\textbf{Question.} A square four-point probe with edge $a$ stands on a surface covered with parallel Au chains on Si(553), modelled as a sheet with conductance $s_x$ along the chains and $s_y$ across them. Current $I$ enters at one corner and leaves at an adjacent corner. This edge makes the angle $t$ with the chains. The voltage $V$ is taken across the opposite edge, with its positive terminal beside the current inlet. For an infinite sheet I have
\begin{equation}
R=\frac{V}{I}=\frac{\ln(P/E^2)}{4\pi\sqrt{s_xs_y}},\qquad
E=\frac{\sin^2 t}{s_x}+\frac{\cos^2 t}{s_y},
\label{eq:sheet}
\end{equation}
\begin{equation}
P=\left(\frac1{s_x}+\frac1{s_y}\right)^2-\sin^2(2t)\left(\frac1{s_x}-\frac1{s_y}\right)^2 .
\end{equation}
This treats the wafer as an insulator. Where does that enter, and what changes if the wafer conducts a little?

\textbf{Answer.} It enters in the current balance of the sheet. Let the wafer be a half-space of isotropic conductivity $\sigma$, joined to the sheet without interface resistance, with vacuum above and point probes. A potential component of in-plane wavevector $\mathbf k=k(\cos\theta,\sin\theta)$ decays into the wafer as $e^{-kz}$, so it drives a current density $\sigma k\phi_{\mathbf k}$ out of the sheet. For a current $I$ injected at the origin,
\begin{equation}
\left[k^2q(\theta)+\sigma k\right]\phi_{\mathbf k}=I,\qquad q(\theta)=s_x\cos^2\theta+s_y\sin^2\theta .
\end{equation}
The insulating wafer removes the term $\sigma k$. The potential is then $-I\ln(x^2/s_x+y^2/s_y)/(4\pi\sqrt{s_xs_y})$ plus a constant, and adding the contributions of both current probes gives \eqref{eq:sheet}.

With $\sigma$ kept, the same sum over the probes is, with $\psi=\theta-t$,
\begin{equation}
R=\frac1{4\pi^2}\int_0^{2\pi}\!d\theta\int_0^\infty\!dk\,
\frac{2\cos(ka\sin\psi)\,[1-\cos(ka\cos\psi)]}{k\,q(\theta)+\sigma}.
\label{eq:full}
\end{equation}
To first order in $\sigma$, $1/(kq+\sigma)$ changes by $-\sigma/(k^2q^2)$. The factor $1-\cos(ka\cos\psi)$ keeps the integral finite at small $k$. Splitting the product of cosines and using $\int_0^\infty(1-\cos\alpha k)\,k^{-2}dk=\pi|\alpha|/2$, the radial integral becomes
\begin{equation}
\frac{\pi a}{2}\bigl(|\sin\psi+\cos\psi|+|\sin\psi-\cos\psi|-2|\sin\psi|\bigr)
=\pi a\max(|\cos\psi|-|\sin\psi|,\,0).
\end{equation}
The two angular sectors where this is nonzero contribute equally, so
\begin{equation}
\boxed{\;\Delta R=-\frac{\sigma a}{2\pi}\int_{-\pi/4}^{\pi/4}\frac{\cos\psi-|\sin\psi|}{q(t+\psi)^2}\,d\psi\;}
\label{eq:corr}
\end{equation}
The integrand is nonnegative, so leakage lowers $R$ at every angle. For $s_x=s_y=s$ the result is $-(\sqrt2-1)\,\sigma a/(\pi s^2)$.

\textbf{Size.} For the chain surface I use assumed model values: $s_x=0.02$ mS, $s_y=0.005$ mS, $\sigma=0.02$ S/m and $a=10$ $\mu$m. The last column evaluates \eqref{eq:full} numerically without expanding in $\sigma$ and subtracts \eqref{eq:sheet}.

\begin{center}
\begin{tabular}{lcccc}
Current edge & $R$ from \eqref{eq:sheet} & $\Delta R$ from \eqref{eq:corr} & $\Delta R/R$ & unexpanded change\\
 & (k$\Omega$) & (k$\Omega$) & (\%) & (k$\Omega$)\\
\hline
along chains, $t=0$ & 3.55 & −0.0789 & −2.22 & −0.0735\\
across chains, $t=\pi/2$ & 25.6 & −0.728 & −2.84 & −0.685
\end{tabular}
\end{center}

In this model the relative correction is larger with the current edge across the chains. Since \eqref{eq:sheet} does not contain $a$ while \eqref{eq:corr} is linear in it, shrinking the square at fixed angle recovers the sheet result: extrapolate $R$ to $a\to0$ before extracting $s_x$ and $s_y$.

The relative reduction of $R$ is largest at an intermediate angle, where it exceeds the values for current edges along and across the chains. The curve shows $-\Delta R/R$ against $t$, with $\Delta R$ from \eqref{eq:corr} and $R$ from \eqref{eq:sheet}, at fixed $s_x=0.02$ mS, $s_y=0.005$ mS, $\sigma=0.02$ S/m and $a=10$ $\mu$m.

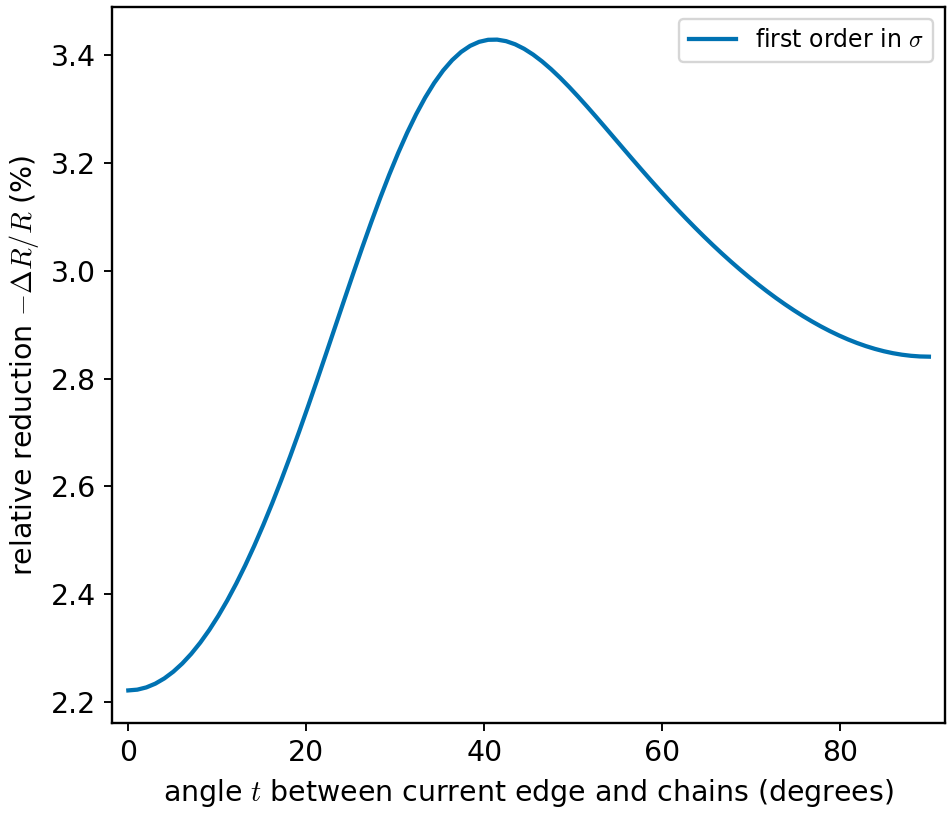

